\section*{TRILEX equations and the Fierz ambiguity}

\subsection*{Premises and notation}

The system is the one-band Hubbard model on a periodic lattice of $N$ sites,
\begin{equation}
H=\sum_{ij\sigma}t_{ij}c^\dagger_{i\sigma}c_{j\sigma}-\mu\sum_i n_i+U\sum_i n_{i\uparrow}n_{i\downarrow},
\end{equation}
with $t_{ii}=0$, $U>0$, band energies $\varepsilon_{\mathbf k}$ and mean site occupation $\bar n$. It is in equilibrium at $\beta=1/k_BT$, in a state invariant under translations and spin rotations. We set $\hbar=1$ and write $x=(\mathbf r,\tau)$, $k=(\mathbf k,i\omega)$ and $q=(\mathbf q,i\Omega)$, with fermionic Matsubara frequencies $\omega$ and bosonic ones $\Omega$. Further, $kx=\mathbf k\cdot\mathbf r-\omega\tau$, and $\sum_k$ and $\sum_q$ include the factor $1/\beta N$. The Green's function is $G(x-x')=-\langle\mathcal T c_\sigma(x)c^\dagger_\sigma(x')\rangle=\sum_k e^{ik(x-x')}G(k)$, and the self-energy is defined by
\begin{equation}\label{dyson}
G(k)^{-1}=i\omega+\mu-\varepsilon_{\mathbf k}-\Sigma(k).
\end{equation}

On each site let $n^I=\sum_{\sigma\sigma'}c^\dagger_\sigma\sigma^I_{\sigma\sigma'}c_{\sigma'}$, where $\sigma^0$ is the unit matrix and $\sigma^{1,2,3}$ are the Pauli matrices, and let $\rho^I=n^I-\bar n\,\delta_{I0}$. The index $I=0$ forms the charge channel, $\eta=\mathrm{ch}$, and $I=1,2,3$ the spin channel, $\eta=\mathrm{sp}$. In sums over $I$, $\eta$ is the channel of $I$. The channels carry multiplicities and signs
\begin{equation}
m_{\rm ch}=1,\quad m_{\rm sp}=3,\qquad s_{\rm ch}=+1,\quad s_{\rm sp}=-1 .
\end{equation}
Spin-rotation invariance leaves one susceptibility $\chi_\eta$ and one three-point function $X_\eta$ per channel:
\begin{equation}
\langle\mathcal T\rho^I(x)\rho^J(x')\rangle=\delta_{IJ}\sum_q e^{iq(x-x')}\chi_\eta(q),
\end{equation}
\begin{equation}\label{Xdef}
\langle\mathcal T c_\sigma(x_1)c^\dagger_{\sigma'}(x_2)\rho^I(x_3)\rangle
=\sigma^I_{\sigma\sigma'}\sum_{k,q}e^{i(k+q)x_1-ikx_2-iqx_3}X_\eta(k,q).
\end{equation}

\subsection*{Statement}

\paragraph{1. Decoupling.} For every real $\alpha$ the couplings
\begin{equation}\label{fierz}
U_{\rm ch}=(3\alpha-1)U,\qquad U_{\rm sp}=\left(\alpha-\tfrac23\right)U,\qquad U_{\rm ch}-3U_{\rm sp}=U
\end{equation}
represent the same interaction,
\begin{equation}\label{decouple}
Un_\uparrow n_\downarrow=\frac12\sum_I U_\eta\left[(n^I)^2-n\right].
\end{equation}

\paragraph{2. Vertex equations.} Suppose $1-U_\eta\chi_\eta\neq0$, and define the screened interaction $W_\eta$ and the three-leg vertex $\Lambda_\eta$ by
\begin{equation}\label{defs}
W_\eta=U_\eta(1-U_\eta\chi_\eta),\qquad
\Lambda_\eta(k,q)=\frac{X_\eta(k,q)}{G(k+q)G(k)\,[1-U_\eta\chi_\eta(q)]}.
\end{equation}
Then
\begin{equation}\label{sigma}
\Sigma(k)=U_{\rm ch}\bar n-\sum_\eta m_\eta\sum_q e^{i\Omega0^+}G(k+q)W_\eta(q)\Lambda_\eta(k,q),
\end{equation}
\begin{equation}\label{pol}
W_\eta(q)=\frac{U_\eta}{1-U_\eta P_\eta(q)},\qquad
P_\eta(q)=2\sum_k e^{i\omega0^+}G(k+q)G(k)\Lambda_\eta(k,q),
\end{equation}
and the right side of \eqref{sigma} is independent of $\alpha$.

\paragraph{3. TRILEX approximation.} The triply irreducible local expansion (TRILEX) is defined by replacing $\Lambda_\eta(k,q)$ in \eqref{sigma} and \eqref{pol} with the vertex $\Lambda^{\rm imp}_\eta(i\omega,i\Omega)$ of a single site with the action
\begin{equation}\label{imp}
\begin{split}
S={}&-\iint d\tau\,d\tau'\sum_\sigma\bar c_\sigma(\tau)\,\mathcal G^{-1}(\tau-\tau')\,c_\sigma(\tau')+U\int d\tau\,n_\uparrow n_\downarrow\\
&+\frac12\sum_I\iint d\tau\,d\tau'\,\rho^I(\tau)D_\eta(\tau-\tau')\rho^I(\tau').
\end{split}
\end{equation}
The functions $W^{\rm imp}_\eta$ and $\Lambda^{\rm imp}_\eta$ are given by \eqref{defs}, with the impurity correlators and with $U_\eta+D_\eta(i\Omega)$ in place of $U_\eta$. The fields $\mathcal G$ and $D_\eta$ are fixed by
\begin{equation}\label{sc}
G^{\rm imp}(i\omega)=\frac1N\sum_{\mathbf k}G(k),\qquad
W^{\rm imp}_\eta(i\Omega)=\frac1N\sum_{\mathbf q}W_\eta(q).
\end{equation}
Equations \eqref{dyson} and \eqref{sigma}--\eqref{sc} with the local vertex are the TRILEX equations.

\paragraph{4. Fierz ambiguity.} The TRILEX self-energy depends on $\alpha$. Expanded in $U$ at fixed $G$, its second-order term is
\begin{equation}\label{second}
\Sigma^{(2)}(x)=-U^2G(x)^2G(-x)\times
\begin{cases}1,&\mathbf r=0,\\ f(\alpha),&\mathbf r\neq0,\end{cases}
\end{equation}
\begin{equation}\label{f}
f(\alpha)=\frac{2\,(U_{\rm ch}^2+3U_{\rm sp}^2)}{U^2}=\frac12+24\left(\alpha-\frac5{12}\right)^2 .
\end{equation}
The full vertex gives the factor $1$ at every $\mathbf r$, and $\Lambda_\eta=1$ gives $f(\alpha)$ at every $\mathbf r$.

\paragraph{5. Limits.} With $\Lambda_\eta=1$ the equations become the $GW$ approximation at $\alpha=2/3$ and a spin-fluctuation approximation at $\alpha=1/3$. For $t_{ij}=0$ the exact atomic self-energy solves the TRILEX equations for every $\alpha$ at which \eqref{defs} is defined.

\subsection*{Proof of the decoupling}

Since $n_\sigma^2=n_\sigma$, we have $(n^0)^2=n+2n_\uparrow n_\downarrow$. For $I=1,2,3$ the operator $n^I$ annihilates the empty and the doubly occupied state and acts as a Pauli matrix on the singly occupied states. Its square is therefore the projector on the latter, $n-2n_\uparrow n_\downarrow$. In both channels
\begin{equation}
(n^I)^2-n=2s_\eta\,n_\uparrow n_\downarrow .
\end{equation}
The right side of \eqref{decouple} thus equals $(U_{\rm ch}-3U_{\rm sp})n_\uparrow n_\downarrow$. This imposes one linear condition on two couplings, and \eqref{fierz} parametrizes its solutions.

\subsection*{Proof of the vertex equations}

The equation of motion $-\partial_\tau c_\uparrow=[c_\uparrow,H]$ contains the interaction term $Un_\downarrow c_\uparrow$. Inserting it in the definition of $G$ and comparing with \eqref{dyson} gives
\begin{equation}\label{eom}
\sum_k e^{ik(x_1-x_2)}\Sigma(k)G(k)=-U\langle\mathcal T\,(n_\downarrow c_\uparrow)(x_1)\,c^\dagger_\uparrow(x_2)\rangle .
\end{equation}
The operator $n_\downarrow c_\uparrow$ can be written with any one of the four densities:
\begin{equation}\label{op}
n^I(\sigma^Ic)_\uparrow=s_\eta\,n_\downarrow c_\uparrow\qquad(\text{no sum over }I).
\end{equation}
For $I=0$ and $3$ this follows from $n_\uparrow c_\uparrow=0$. For $I=1$ and $2$, the relation $c_\downarrow^2=0$ reduces the left side to $c^\dagger_\downarrow c_\uparrow c_\downarrow=-n_\downarrow c_\uparrow$.

Insert \eqref{op} in \eqref{eom} and split $n^I=\bar n\,\delta_{I0}+\rho^I$. The density stands to the left of $c$, so \eqref{Xdef} is needed at $x_3=(\mathbf r_1,\tau_1+0^+)$, which produces the factor $e^{i\Omega0^+}$. With $(\sigma^I)^2=1$ the two channels give
\begin{equation}\label{rules}
\sum_q e^{i\Omega0^+}\frac{X_{\rm ch}(k,q)}{G(k)}=\bar n-\frac{\Sigma(k)}U,\qquad
\sum_q e^{i\Omega0^+}\frac{X_{\rm sp}(k,q)}{G(k)}=\frac{\Sigma(k)}U .
\end{equation}
By \eqref{defs}, $G(k+q)W_\eta\Lambda_\eta=U_\eta X_\eta/G(k)$. The right side of \eqref{sigma} is therefore
\begin{equation}
U_{\rm ch}\bar n-U_{\rm ch}\left(\bar n-\frac\Sigma U\right)-3U_{\rm sp}\frac\Sigma U=\frac{U_{\rm ch}-3U_{\rm sp}}U\,\Sigma=\Sigma ,
\end{equation}
which proves \eqref{sigma} for every $\alpha$.

Next set $x_2=(\mathbf r_1,\tau_1+0^+)$ in \eqref{Xdef}, multiply by $\sigma^I_{\sigma'\sigma}$ and sum over the spins. Time ordering turns the fermion pair into $-n^I$, and $\operatorname{tr}(\sigma^I)^2=2$. Hence
\begin{equation}\label{chiP}
-\chi_\eta(q)=2\sum_k e^{i\omega0^+}X_\eta(k,q)=P_\eta(q)\,[1-U_\eta\chi_\eta(q)] .
\end{equation}
It follows that $1-U_\eta\chi_\eta=1/(1-U_\eta P_\eta)$, which proves \eqref{pol}.

\subsection*{Proof of the Fierz ambiguity}

The vertex is a response function. Add a source $h(x)n^I(x)$ to the action. To linear order, $\delta\langle n^I\rangle=-\chi_\eta\,\delta h$, and the derivative of the matrix Green's function with respect to $h$ is the correlator \eqref{Xdef}. The total field $\delta v=\delta h+U_\eta\delta\langle n^I\rangle$ equals $(1-U_\eta\chi_\eta)\delta h$. Using $\delta G=-G\,\delta(G^{-1})\,G$ with \eqref{defs} and \eqref{chiP}, we obtain
\begin{equation}
-\delta(G^{-1})=\sigma^I\Lambda_\eta\,\delta v,\qquad \delta\langle n^I\rangle=P_\eta\,\delta v .
\end{equation}

At first order in $U$, Wick's theorem gives the Hartree--Fock self-energy $\tfrac U2\sum_I s_\eta\langle n^I\rangle\sigma^I$. The coefficient of $\sigma^I$ in $-\delta(G^{-1})$ is then
\begin{equation}
\delta h+\tfrac12s_\eta U\,\delta\langle n^I\rangle=\delta v+\left(\tfrac12s_\eta U-U_\eta\right)\delta\langle n^I\rangle .
\end{equation}
With the bubble $P_0(q)=2\sum_kG(k+q)G(k)$, this yields
\begin{equation}\label{first}
\Lambda_\eta=1+\left(\tfrac12s_\eta U-U_\eta\right)P_0(q)+O(U^2),\qquad
W_\eta=U_\eta+U_\eta^2P_0(q)+O(U^3).
\end{equation}
In the product $W_\eta\Lambda_\eta$ the terms $U_\eta^2P_0$ cancel. Since $\sum_\eta m_\eta s_\eta U_\eta=U$, the second-order part of $\sum_\eta m_\eta W_\eta\Lambda_\eta$ is $\tfrac12U^2P_0(q)$ for every $\alpha$.

For the impurity, the second condition in \eqref{sc} requires $D_\eta=O(U^2)$, so $D_\eta$ does not enter the first-order vertex. By the first condition, the impurity bubble is the local part $P_{\rm loc}(i\Omega)=N^{-1}\sum_{\mathbf q}P_0(q)$. Thus $\Lambda^{\rm imp}_\eta$ has the form \eqref{first} with $P_{\rm loc}$ in place of $P_0$, while the lattice $W_\eta$ still contains $P_0(q)$. The cancellation is now incomplete:
\begin{equation}\label{incomplete}
\sum_\eta m_\eta W_\eta\Lambda^{\rm imp}_\eta=U_{\rm ch}+3U_{\rm sp}+\frac{U^2}2\Big[P_{\rm loc}+f(\alpha)\,(P_0-P_{\rm loc})\Big]+O(U^3),
\end{equation}
where $f=2(3\alpha-1)^2+6(\alpha-\tfrac23)^2$. Completing the square gives \eqref{f}.

Because $\sum_qe^{i\Omega0^+}G(k+q)=\bar n/2$, the constant in \eqref{incomplete} combines with $U_{\rm ch}\bar n$ in \eqref{sigma} to $U\bar n/2$, independent of $\alpha$. In real space $P_0(x)=2G(x)G(-x)$, and $\sum_qG(k+q)P_0(q)$ becomes $G(x)P_0(-x)$. The term $P_{\rm loc}$ is the part at $\mathbf r=0$, and $P_0-P_{\rm loc}$ is the part at $\mathbf r\neq0$. This proves \eqref{second}. For $\Lambda_\eta=1$ the bracket in \eqref{incomplete} is replaced by $fP_0$, so that $f$ multiplies the local term too. The factor $f$ has the minimum $1/2$ and equals $1$ at $\alpha=(5\pm\sqrt3)/12$.

\subsection*{Proof of the limits}

For $\Lambda_\eta=1$ both polarizations equal $P_0$. At $\alpha=2/3$ the couplings are $U_{\rm ch}=U$ and $U_{\rm sp}=0$, and \eqref{sigma} is the Hartree term plus the $GW$ self-energy,
\begin{equation}
\Sigma(k)=U\bar n-\sum_qe^{i\Omega0^+}G(k+q)\,\frac{U}{1-UP_0(q)} .
\end{equation}
At $\alpha=1/3$ they are $U_{\rm ch}=0$ and $U_{\rm sp}=-U/3$. Writing $\chi_0=-P_0$ and separating the constant part of $W_{\rm sp}$ gives the spin-fluctuation form
\begin{equation}
\Sigma(k)=\frac{U\bar n}2+\frac{U^2}3\sum_qG(k+q)\,\frac{\chi_0(q)}{1-U\chi_0(q)/3} .
\end{equation}
Their second-order factors are $f=2$ and $f=2/3$, respectively.

For $t_{ij}=0$ the sites are independent. Each conserves its particle number and has $\langle\rho^I\rangle=0$, so $G$, $\chi_\eta$ and $X_\eta$ vanish unless all their arguments lie on one site. The full vertex is then independent of momentum. With $\mathcal G^{-1}=i\omega+\mu$ and $D_\eta=0$, the impurity \eqref{imp} is the atom itself, and $\Lambda^{\rm imp}_\eta$ is the full vertex. Equations \eqref{sigma} and \eqref{pol} return the atomic $\Sigma$ and $W_\eta$, and \eqref{sc} is satisfied for every admissible $\alpha$.

\subsection*{The Hubbard atom at half filling}

At $\mu=U/2$ we have $\bar n=1$. The empty and the doubly occupied state have energy $0$ and probability $d=1/(2+2e^{\beta U/2})$ each. The singly occupied states have energy $-U/2$ and probability $\tfrac12-d$ each. Every $\rho^I$ commutes with $H$, so
\begin{equation}
\chi_\eta(i\Omega)=\beta p_\eta\,\delta_{\Omega0},\qquad
p_\eta=\langle(\rho^I)^2\rangle=\frac{1-s_\eta\theta}2,\qquad\theta=\tanh\frac{\beta U}4 ,
\end{equation}
that is, $p_{\rm ch}=2d$ and $p_{\rm sp}=1-2d$.

The operator $c^\dagger_\uparrow$ causes two transitions $a\to b$: from the empty state to $\uparrow$, with energy change $\Delta=-U/2$, and from $\downarrow$ to the doubly occupied state, with $\Delta=U/2$. For both, the probabilities satisfy $w_b=w_ae^{-\beta\Delta}$ and $w_a+w_b=\tfrac12$. For $0<\tau<\beta$ we have $G(\tau)=-\sum_{a\to b}w_ae^{-\Delta\tau}$. With $z=i\omega$ its transform is
\begin{equation}\label{atom}
G(z)=\sum_{a\to b}\frac{w_a+w_b}{z-\Delta}=\frac z{z^2-U^2/4},\qquad
\Sigma(z)-\frac U2=\frac{U^2}{4z}.
\end{equation}

For $I=0$ or $3$, each transition raises the eigenvalue of $\rho^I$ from $\rho_a$ to $\rho_b=\rho_a+1$. The atom is in state $b$ between the times $0$ and $\tau$, so with the step function $\Theta$,
\begin{equation}
X_\eta(i\omega,i\Omega)=\int_0^\beta\!d\tau\int_0^\beta\!d\tau'\,e^{i(\omega+\Omega)\tau-i\Omega\tau'}\sum_{a\to b}w_ae^{-\Delta\tau}\left[\rho_a+\Theta(\tau-\tau')\right].
\end{equation}
For $\Omega\neq0$ the term $\rho_a$ integrates to zero, and the step function gives $(1-e^{-i\Omega\tau})/i\Omega$. With $z'=z+i\Omega$ and \eqref{atom},
\begin{equation}\label{Xdyn}
X_\eta=\frac{G(z)-G(z')}{z'-z}=G(z)G(z')\left[1+\frac{U^2}{4zz'}\right].
\end{equation}
For $\Omega=0$ the inner integral is $\beta\rho_a+\tau$, and
\begin{equation}
X_\eta=\sum_{a\to b}\left[\frac{w_a+w_b}{(z-\Delta)^2}-\beta\,\frac{\rho_aw_a+\rho_bw_b}{z-\Delta}\right].
\end{equation}
The first term sums to $-dG/dz$, which is \eqref{Xdyn} at $z'=z$. In the second, $\rho_aw_a+\rho_bw_b=\pm s_\eta p_\eta/2$ for $\Delta=\pm U/2$, so it sums to $-s_\eta\beta p_\eta UG(z)/2z$. The definition \eqref{defs} then gives
\begin{equation}\label{Latom}
\Lambda_\eta(i\omega,i\Omega)=
\frac{1+\dfrac{U^2}{4zz'}-\delta_{\Omega0}\,\dfrac{s_\eta\beta Up_\eta}2\left(1-\dfrac{U^2}{4z^2}\right)}{1-\delta_{\Omega0}\,\beta U_\eta p_\eta}.
\end{equation}

Write \eqref{sigma} as $\Sigma=U/2+\Sigma_{\rm ch}+\Sigma_{\rm sp}$, with
\begin{equation}\label{parts}
\Sigma_\eta(z)=-\frac{m_\eta}\beta\sum_\Omega G(z')\,(W_\eta\Lambda_\eta-U_\eta).
\end{equation}
The denominator of \eqref{Latom} cancels against $W_\eta=U_\eta(1-\delta_{\Omega0}\beta U_\eta p_\eta)$. The remaining sum follows from the partial-fraction series of the hyperbolic tangent: $\beta^{-1}\sum_\Omega G(z')/z'=-\beta^{-1}\sum_{\omega'}(\omega'^2+U^2/4)^{-1}=-\theta/U$. Therefore
\begin{equation}
\Sigma_\eta(z)=m_\eta U_\eta\,\frac U{4z}\,(\theta+2s_\eta p_\eta)=m_\eta s_\eta U_\eta\,\frac U{4z},
\end{equation}
or explicitly
\begin{equation}\label{shares}
\Sigma_{\rm ch}=(3\alpha-1)\frac{U^2}{4i\omega},\qquad
\Sigma_{\rm sp}=(2-3\alpha)\frac{U^2}{4i\omega}.
\end{equation}
The two parts add up to $U^2/4i\omega$, in agreement with \eqref{atom}, at every temperature.

If instead $\Lambda_\eta=1$ is inserted in \eqref{parts}, with the $G$ and $W_\eta$ of the atom kept, the terms with $\Omega\neq0$ vanish and
\begin{equation}\label{bare}
\Sigma_{\Lambda=1}(z)-\frac U2=\left(U_{\rm ch}^2p_{\rm ch}+3U_{\rm sp}^2p_{\rm sp}\right)G(z).
\end{equation}
The ratio of this expression to $U^2/4z$ tends to $f(\alpha)$ as $U\to0$ at fixed $\beta$.

\subsection*{Numerical illustration}

Take the half-filled atom as a model of one isolated localized orbital in a semiconductor, with an assumed $U=100$ meV, at $T=300$ K. Then $\beta U=3.87$, $p_{\rm ch}=0.126$ and $p_{\rm sp}=0.874$. The lowest fermionic frequency is $\omega_0=\pi k_BT=81.2$ meV, where \eqref{atom} gives $\operatorname{Im}\Sigma=-30.8$ meV. The table lists the vertices \eqref{Latom} at $(i\omega_0,0)$ and the imaginary parts of \eqref{shares} and \eqref{bare} at $i\omega_0$, the latter in meV.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$\alpha$ & $\Lambda_{\rm ch}$ & $\Lambda_{\rm sp}$ & $\operatorname{Im}\Sigma_{\rm ch}$ & $\operatorname{Im}\Sigma_{\rm sp}$ & $\operatorname{Im}(\Sigma_{\rm ch}+\Sigma_{\rm sp})$ & $\operatorname{Im}\Sigma_{\Lambda=1}$\\
\hline
$1/3$ & $0.284$ & $1.39$ & $0$ & $-30.8$ & $-30.8$ & $-26.0$\\
$1/2$ & $0.376$ & $1.89$ & $-15.4$ & $-15.4$ & $-30.8$ & $-9.32$\\
$2/3$ & $0.556$ & $2.95$ & $-30.8$ & $0$ & $-30.8$ & $-11.3$\\
\hline
\end{tabular}
\end{center}

With the local vertex, raising $\alpha$ from $1/3$ to $2/3$ moves the whole frequency-dependent self-energy of the model from the spin channel to the charge channel and leaves the sum unchanged. With $\Lambda_\eta=1$ the total itself depends on $\alpha$: its imaginary parts at $\alpha=1/3$ and $\alpha=1/2$ differ by a factor of 2.79.

The split \eqref{shares} into channels and the bare-vertex result \eqref{bare} are followed continuously in $\alpha$ in the figure, which shows their imaginary parts at $i\omega_0$ for the atom with $U=100$ meV and $T=300$ K. With the local vertex the charge and spin parts are straight lines of opposite slope, and their sum stays at the exact value of −30.8 meV. With $\Lambda_\eta=1$ the total is a parabola in $\alpha$, too small in magnitude over the whole range between the pure spin decoupling at $\alpha=1/3$ and the pure charge decoupling at $\alpha=2/3$.

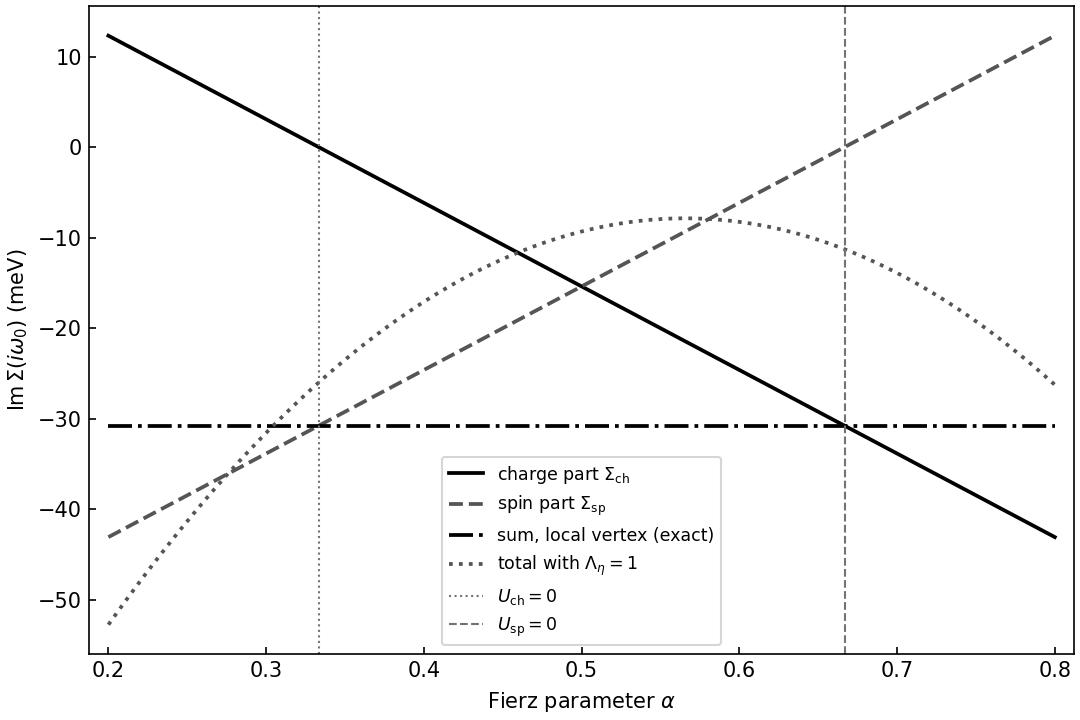

